**Student:** Suppose a void in a β-Ga₂O₃ drift layer raises the field locally by a factor $g>1$. Shouldn't the breakdown field simply fall to $1/g$ of its former value?

**Lecturer:** Test that on the smallest nonuniform avalanche path, two segments of total length $W$. One has length $l$ and field $gE$; the other has the background field $E$. Write $f=l/W$, with $0<f<1$. These fields are prescribed and unaffected by dopant or carrier charge. Electrons and holes create pairs at equal local rates per unit length, $\alpha=\beta=AF^n$ at field magnitude $F$, with $n>1$. The state is steady, carriers move by drift, and none recombine.

**Student:** But electrons make holes, which run backwards and make more electrons. That feedback couples your segments.

**Lecturer:** We keep it. Let electrons move towards $+x$, and let $J_n$ and $J_p$ be the magnitudes of the current densities. Each grows along its own direction of travel:

$$\frac{d}{dx}\begin{pmatrix}J_n\\J_p\end{pmatrix}=\alpha K\begin{pmatrix}J_n\\J_p\end{pmatrix},\qquad K=\begin{pmatrix}1&1\\-1&-1\end{pmatrix}.$$

Since $K^2=0$, a uniform segment has the transfer matrix $e^{pK}=\mathbb 1+pK$, where $p$ is $\alpha$ times its length. Here $p_1=A(gE)^nl$ and $p_2=AE^n(W-l)$, and the whole path gives

$$(\mathbb 1+p_2K)(\mathbb 1+p_1K)=\mathbb 1+PK,\qquad P=p_1+p_2.$$

The total current $J=J_n+J_p$ is constant, so the first row reads $J_n(W)=J_n(0)+PJ$. Inject electrons at $x=0$ and no holes at $x=W$. Then $J_n(W)=J$, and for $P<1$ the multiplication is

$$M=\frac{J}{J_n(0)}=\frac{1}{1-P}.$$

Breakdown is its divergence at $P=1$.

**Student:** You put the enhanced segment first. What if the void lies halfway along?

**Lecturer:** Split the background segment in two. The matrices commute and their arguments add, so $P$ is unchanged:

$$P=AE^nW\,[1+f(g^n-1)].$$

Without the defect, breakdown occurs at $E_0=(AW)^{-1/n}$. With it, the background field at breakdown, $E_B$, obeys

$$\boxed{\frac{E_B}{E_0}=\left[1+\frac lW\,(g^n-1)\right]^{-1/n}}$$

The bracket lies between $1$ and $g^n$, so $1/g<E_B/E_0<1$. Your guess is the limit in which the segment fills the path.

**Student:** An empty void has nothing to ionise. Why should the solid see a higher field?

**Lecturer:** Model the void as an uncharged sphere of radius $r_0$ in an unbounded isotropic dielectric of relative permittivity $\varepsilon$. With $\theta$ measured from the applied field, the potentials

$$\phi_{\rm in}=-gEr\cos\theta,\qquad \phi_{\rm out}=-E\left[r+(g-1)\frac{r_0^3}{r^2}\right]\cos\theta$$

solve Laplace's equation and agree at $r=r_0$. Continuity of the normal displacement requires $g=\varepsilon(3-2g)$, so

$$g=\frac{3\varepsilon}{2\varepsilon+1}.$$

At the equator the field is tangential and therefore continuous, so the solid there also carries $gE$. Our model path passes through that solid, and we assign it this equatorial value over an assumed length $l$.

**Student:** How large is the effect, then?

**Lecturer:** The compiled room-temperature static permittivity of β-Ga₂O₃ along $a^*$ is 10.2 (Gopalan 2020). Assuming it for all directions gives $g=$ 1.43. Assume also $W=$ 10 µm, $n=$ 7, and $\alpha=$ 2000 cm⁻¹ at 5 MV/cm, which fixes $A$. The results belong to this model: $g^n=$ 12.2, $E_0=$ 4.53 MV/cm, and, for three assumed lengths,

| $l$ (µm) | $E_B/E_0$ | $E_B$ (MV/cm) | $p_1$ at breakdown |
|---|---|---|---|
| 0.1 | 0.985 | 4.46 | 0.110 |
| 0.3 | 0.959 | 4.34 | 0.274 |
| 1 | 0.898 | 4.07 | 0.576 |

The last column, $fg^n/[1+f(g^n-1)]$, is the segment's share of all pair creation. In the last row it exceeds one half, yet the field ratio is 0.898, against your $1/g=$ 0.699.

**Student:** The segment also takes extra voltage. Perhaps the background field falls while the breakdown voltage doesn't.

**Lecturer:** The drop along our path is $V=EW[1+f(g-1)]$. With $V_0=E_0W$,

$$\frac{V_B}{V_0}=\frac{1+f(g-1)}{[1+f(g^n-1)]^{1/n}}.$$

For $n>1$ the $n$th power is strictly convex, so $[(1-f)+fg]^n<(1-f)+fg^n$ and $V_B<V_0$. The voltage falls too, by a smaller fraction than the background field. For the last row, $V_B/V_0=$ 0.937.

**Student:** I still distrust the step. What survives for a smooth profile?

**Lecturer:** Write the field as $Eu(x)$ with $u>0$ and divide the path into thin slices. Their matrices combine as before, so $P=\int_0^W\alpha\,dx$, and the general statement is

$$\frac{E_B}{E_0}=\left[\frac1W\int_0^W u^n\,dx\right]^{-1/n}.$$

Setting $u=g$ over $l$ and $u=1$ elsewhere returns the two-segment result. If instead $u$ rises linearly from $1$ to $g$ and falls back within $l$, then $g^n$ in the boxed formula is replaced by the segment's mean of $u^n$,

$$\frac{g^{n+1}-1}{(n+1)(g-1)}.$$

With our parameters this is 4.79, and the last row's field ratio becomes 0.955 instead of 0.898.

**Student:** So the step overstates the reduction?

**Lecturer:** For this triangle, yes. Any profile with $u\le g$ inside the segment and $u=1$ outside has an integral no larger than the step's. Given equal, local, power-law coefficients and a prescribed field, the boxed formula is therefore the breakdown field of the step and a lower bound for all those profiles.

Replacing the step by the triangle raises the breakdown field at every segment length, as the plot of $E_B/E_0$ against $l$ shows for $W=$ 10 µm, $n=$ 7 and $g=$ 1.43. Both curves approach $1$ for a short segment. The step falls to your $1/g=$ 0.699 only when the segment fills the path, and even there the triangle gives 0.799.

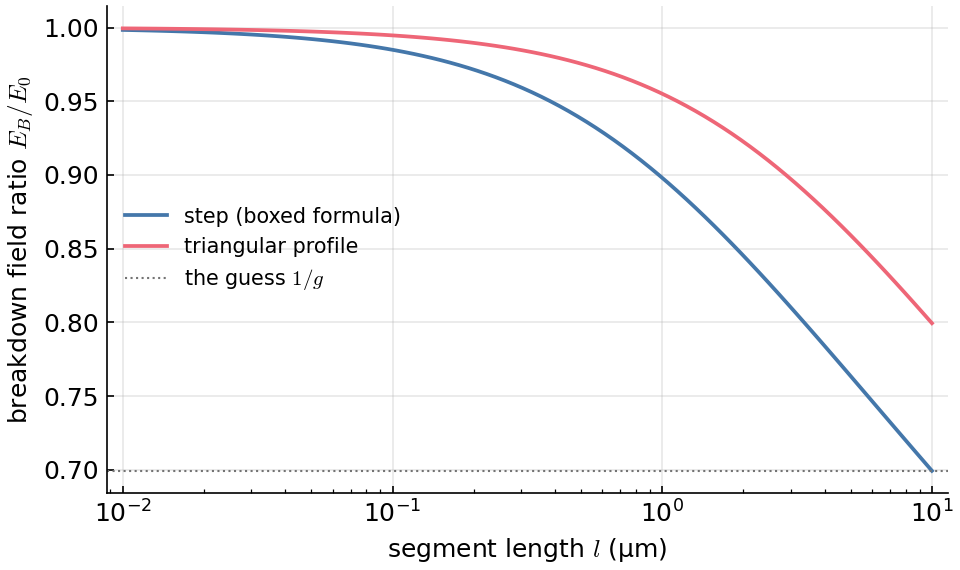

